**The reaction-zone model and the optimum thickness and porosity of an electrode**

A porous positive electrode of thickness L faces a lithium metal electrode across a separator of thickness L_s. The coordinate x is measured from the separator (x = 0) into the positive electrode, whose current collector lies at x = L. The cell is discharged at a constant current density i > 0 per unit of geometric area. Lithium ions then carry the current through the electrolyte in the direction of +x.

The model rests on these premises:

- The pores take the volume fraction ε and are filled with electrolyte. The active solid takes the rest, 1 − ε.
- The solid can store the charge q per unit volume of solid, and it holds no lithium at t = 0.
- The equilibrium potential U of the active solid against lithium is the same at every lithium content.
- The solid matrix conducts electrons so well that its potential φ₁ is uniform.
- The electrolyte obeys Ohm's law, with constant effective conductivities κ in the electrode and κ_s in the separator. Its composition stays uniform.
- The lithium electrode has no overpotential.

The electrolyte potential φ₂ is measured with a lithium reference electrode. The cell voltage V is therefore φ₁ minus the value of φ₂ at the lithium surface. The abbreviation K = κq(1 − ε) is used throughout.

**Problem 1. How wide is the reaction zone, and how fast does it move?**

Let the local overpotential be η = φ₁ − φ₂ − U. Where the solid still has room for lithium, let the current passing from solid to electrolyte per unit electrode volume be gη, with a constant g > 0. Where the solid is full, the reaction stops. Find the overpotential and the filled fraction θ(x, t) of the solid in an electrode of unlimited thickness.

**Solution.** The ionic current density is i₂ = −κ ∂φ₂/∂x. Since φ₁ and U are uniform, this equals κ ∂η/∂x. Charge conservation reads ∂i₂/∂x = gη, so that

κ ∂²η/∂x² = gη.

The solution that decays with depth has the decay length λ = √(κ/g). At first no part of the solid is full, and the whole current i enters at x = 0. The condition κ ∂η/∂x = i at that point gives

η = −(iλ/κ) e^(−x/λ).

The negative sign means that lithium is inserted. The solid fills at the rate q(1 − ε) ∂θ/∂t = −gη = (i/λ) e^(−x/λ), and hence

θ = (t/t₁) e^(−x/λ), with t₁ = q(1 − ε)λ/i.

At t = t₁ the solid at x = 0 is full. From then on a full layer 0 < x < x_f carries the current i without reacting. Beyond it the equation for η is the same as before, with x replaced by x − x_f:

η = −(iλ/κ) e^(−(x − x_f)/λ).

Try a profile of fixed shape, θ = e^(−(x − x_f)/λ), which matches the filling reached at t₁ when x_f = 0. Its time derivative is (θ/λ) dx_f/dt. The filling rate must equal (i/λ)θ, which requires

dx_f/dt = i/(q(1 − ε)).

With x_f(t₁) = 0 the position of the full layer's edge is

x_f = it/(q(1 − ε)) − λ for t ≥ t₁.

The reaction zone thus travels at constant speed with constant width λ. For fast kinetics, g → ∞, both λ and t₁ tend to zero. The zone becomes a sharp front at

x = it/(q(1 − ε)).

The solid in front of this position, on the separator side, is full; the solid behind it is empty.

**Problem 2. What is the cell voltage during discharge?**

Find V(t) for the sharp front. Then find out how a finite zone width λ changes the result for t ≥ t₁ in the electrode of Problem 1.

**Solution.** At the sharp front the overpotential vanishes, so φ₁ = U + φ₂(front). Between the lithium surface and the front the electrolyte carries the full current i. Its potential therefore falls by iL_s/κ_s in the separator and by ix/κ in the filled part of the electrode. Subtracting φ₂ at the lithium surface from φ₁ gives

V = U − iL_s/κ_s − ix/κ.

Inserting the front position yields

V(t) = U − iL_s/κ_s − i²t/(κq(1 − ε)) = U − iL_s/κ_s − i²t/K.

The voltage falls linearly in time even though the equilibrium potential is flat, because the ions have to travel through a growing layer of spent electrode. The slope is proportional to i²: one factor i comes from Ohm's law and the other from the speed of the front.

For a finite zone the ohmic drop runs up to x_f, and the overpotential at x_f adds the loss iλ/κ. The two together are

i x_f/κ + iλ/κ = (i/κ)(x_f + λ) = i²t/K.

The shift of the edge by −λ and the kinetic loss cancel. Under the linear kinetics of Problem 1 the voltage formula of the sharp front therefore holds unchanged for t ≥ t₁. Before t₁ the electrode loss has the constant value iλ/κ, which is the value that i²t/K reaches at t₁.

**Problem 3. Which current gives the most energy in a fixed discharge time?**

Take the sharp front, neglect the resistance of the separator, and prescribe the discharge time t_d. Let the porosity be fixed for now. Find the current density that maximises the energy per area E, the thickness that goes with it, and the mean and final voltages.

**Solution.** Suppose first that the electrode is thick enough for the front to keep moving until t_d. The delivered energy per area is

E(i) = ∫₀^{t_d} iV dt = iUt_d − (1/2)i³t_d²/K.

The first term is the energy that would be delivered without losses, and the second is the heat released in the electrolyte. The derivative is

dE/di = Ut_d − (3/2)i²t_d²/K.

It is positive for small i and changes sign once, at

i₀² = 2UK/(3t_d) = 2Uκq(1 − ε)/(3t_d).

This is the maximum. The final loss is i₀²t_d/K = 2U/3, and therefore

V(t_d) = U/3.

Since the voltage falls linearly from U to U/3, its mean is

V_mean = 2U/3.

One third of the loss-free energy i₀Ut_d becomes heat. The delivered energy is

E₀ = (2/3)U i₀t_d = √(8U³Kt_d/27).

The thickness must allow the front to run for the whole time t_d. The smallest thickness that does so is

L₀ = i₀t_d/(q(1 − ε)).

A thicker electrode contains solid that the front does not reach by t_d, and its E is the same. A thinner electrode either lasts until t_d at a current below i₀, and then E(i) < E₀, or is used up at some earlier time τ, and then delivers at most √(8U³Kτ/27) < E₀. The electrode of thickness L₀ is thus the thinnest one that delivers the maximum energy.

**Problem 4. Which porosity and thickness are best?**

Let the effective conductivity depend on porosity as κ = κ₀ε^(3/2), where κ₀ is the conductivity of the free electrolyte. Find the porosity that maximises E₀, and the corresponding thickness. Compare it with other porosities, each operated at its own best current.

**Solution.** Porosity enters E₀ through K alone:

K = κ₀q f(ε), with f(ε) = ε^(3/2)(1 − ε).

The factor ε^(3/2) stands for the ease of ion transport and the factor 1 − ε for the stored charge. The derivative is

df/dε = ε^(1/2)(3/2 − 5ε/2).

It is positive below ε = 3/5 and negative above. The optimum is

ε = 3/5,

independent of U, q, κ₀ and t_d. The thickness follows from L₀ = i₀t_d/(q(1 − ε)) on inserting i₀:

L₀ = √(2Uκt_d/(3q(1 − ε))).

At fixed porosity i₀ varies as t_d^(−1/2), while L₀ and E₀ vary as t_d^(1/2). A discharge that lasts four times as long calls for twice the thickness and half the current density.

At another porosity the energy changes by the factor √(f(ε)/f(3/5)), and the thickness by the square root of the ratio of the values of ε^(3/2)/(1 − ε). The following table lists both, relative to their values at ε = 3/5.

| ε | Energy per area | Thickness |
|---|---|---|
| 3/10 | 0.787 | 0.449 |
| 2/5 | 0.904 | 0.602 |
| 1/2 | 0.975 | 0.780 |
| 3/5 | 1 | 1 |
| 7/10 | 0.972 | 1.30 |

The thickness changes more strongly than the energy in every row but that of ε = 3/5. The two are linked by the ratio

E₀/L₀ = (2/3)Uq(1 − ε),

which is the energy per volume of electrode. It falls linearly with ε. The value 3/5 is thus the answer to the question of energy per area; at ε = 3/10 the electrode delivers 1.75 times as much energy per volume as at ε = 3/5.

**Problem 5. How does the separator shift the optimum?**

Restore the separator, with its resistance times area R_s = L_s/κ_s. Keep i₀ and E₀ as names for the optimum without separator at ε = 3/5. Find the new best current, porosity and thickness.

**Solution.** The voltage loss iR_s is constant in time, so the energy per area becomes

E(i) = iUt_d − i²R_st_d − (1/2)i³t_d²/K.

At any given current, E increases with K, and the other two terms do not contain ε. The best porosity is therefore still 3/5.

For the current, set s = i/i₀ and ρ = R_si₀/U. Because i₀²t_d/K = 2U/3, the energy takes the form

E = Ui₀t_d (s − ρs² − s³/3).

Setting the derivative with respect to s to zero gives s² + 2ρs − 1 = 0. The positive root is

s = √(1 + ρ²) − ρ.

The derivative changes from positive to negative there, so this is the maximum. Since the front must travel a distance proportional to the current, the thickness is L = sL₀. Both current and thickness are reduced by the same factor.

The voltages follow by using s² = 1 − 2ρs:

V(t_d) = U(1 + ρs)/3,
V_mean = U(2 − ρs)/3.

The final voltage is higher than without separator, because the reduced current lowers the loss in the electrode by more than the separator adds. The mean voltage is lower. To first order in ρ, s = 1 − ρ and

E/E₀ = 1 − 3ρ/2.

The separator may be neglected to the extent that 3ρ/2 is small compared with 1.

**Problem 6. What changes if the voltage must stay above a limit?**

Neglect the separator again. Require V ≥ V_c during the whole discharge time t_d, with U/3 < V_c < U. Find the best current, porosity and thickness.

**Solution.** The voltage is lowest at t_d, so the requirement is U − i²t_d/K ≥ V_c. It limits the current to

i_c = √((U − V_c)K/t_d) = i₀ √(3(U − V_c)/(2U)).

Since V_c > U/3, the square root on the right is less than 1 and i_c < i₀. In this range E grows with i, by the sign of dE/di found in Problem 3. The best allowed current is therefore i_c itself. The voltage falls linearly from U to V_c, which gives

V_mean = (U + V_c)/2,
E_c = i_ct_d(U + V_c)/2.

The mean voltage does not depend on porosity, and i_c is proportional to √K. The energy is again largest where K is largest, at ε = 3/5. The thickness that is just used up at t_d is

L_c = i_ct_d/(q(1 − ε)) = L₀ √(3(U − V_c)/(2U)).

The voltage limit changes the thickness and the current but leaves the porosity as it was.

**Problem 7. A thick LiFePO₄ cathode for a given discharge time**

On discharge the cathode takes up lithium according to

FePO₄ + Li⁺ + e⁻ → LiFePO₄.

Represent it by a model electrode that meets the premises above, with these assumed parameters:

- equilibrium potential U = 3.4 V against lithium
- charge capacity q = 2000 C per cm³ of active solid
- conductivity of the free electrolyte κ₀ = 1 S/m, with κ = κ₀ε^(3/2)
- separator thickness L_s = 0.025 mm and effective conductivity κ_s = 0.3 S/m
- kinetic coefficient g = 10⁹ A/(V m³) at ε = 3/5

The discharge time is t_d = 10800 s.

(a) Design the electrode for the greatest energy per area, neglecting the separator. (b) Check the neglect of the separator and the width of the reaction zone. (c) Redesign the electrode for an assumed lower voltage limit V_c = 2.5 V.

**Solution.** (a) By Problem 4 the porosity is ε = 3/5. The effective conductivity is then κ = κ₀(3/5)^(3/2) = 0.465 S/m. The best current density from Problem 3 is

i₀ = √(2Uκq(1 − ε)/(3t_d)) = 27.9 mA/cm².

In the time t_d it delivers the charge i₀t_d = 302 C/cm². The solid that stores this charge needs the thickness

L₀ = i₀t_d/(q(1 − ε)) = 3.77 mm.

The voltage falls from 3.4 V to U/3 = 1.13 V, with the mean 2U/3 = 2.27 V. The energy per area is

E₀ = (2/3)Ui₀t_d = 684 J/cm².

As a check, the ohmic loss across the fully lithiated electrode is i₀L₀/κ = 2.27 V, which is 2U/3.

The plot below shows the energy per area against thickness for three porosities, with t_d = 10800 s and the separator neglected; each electrode is just used up at t_d or, beyond its optimum thickness, runs at its best current. Each curve rises until the optimum thickness for its porosity is reached and then stays level. The highest plateau belongs to ε = 3/5, but a thin electrode delivers more energy at ε = 3/10.

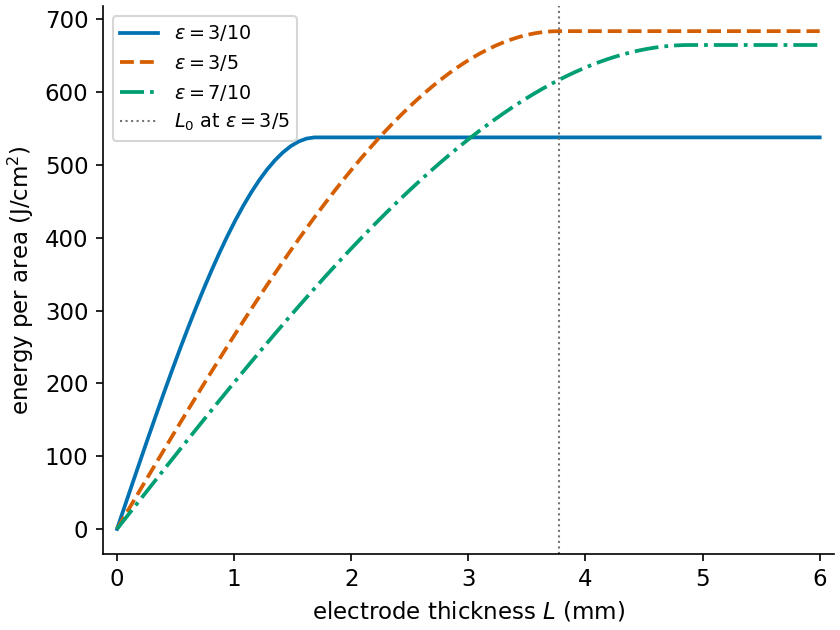

(b) The separator has R_s = L_s/κ_s, which gives ρ = R_si₀/U = 0.00685. The formula of Problem 5 yields s = 0.9932. The best current density becomes 27.7 mA/cm² and the thickness 3.75 mm. The energy is E/E₀ = 0.9898 of the value without separator. The separator thus lowers the energy of this model cell by 1.02 percent.

The reaction zone has the width λ = √(κ/g) = 0.0216 mm, which is 0.00572 of L₀. At the current i₀ the solid at x = 0 is full after t₁ = q(1 − ε)λ/i₀ = 61.7 s, which is the same fraction of t_d as λ is of L₀.

(c) The limit V_c lies above U/3, so Problem 6 applies. The factor √(3(U − V_c)/(2U)) is 0.630. With the separator neglected, the design becomes

i_c = 17.6 mA/cm²,
L_c = 2.38 mm,
V_mean = 2.95 V,
E_c = 561 J/cm².

The porosity remains 3/5. The electrode has 0.630 of the thickness found in (a) and delivers 0.820 of its energy. Design (c) delivers more energy per thickness because its mean voltage is higher.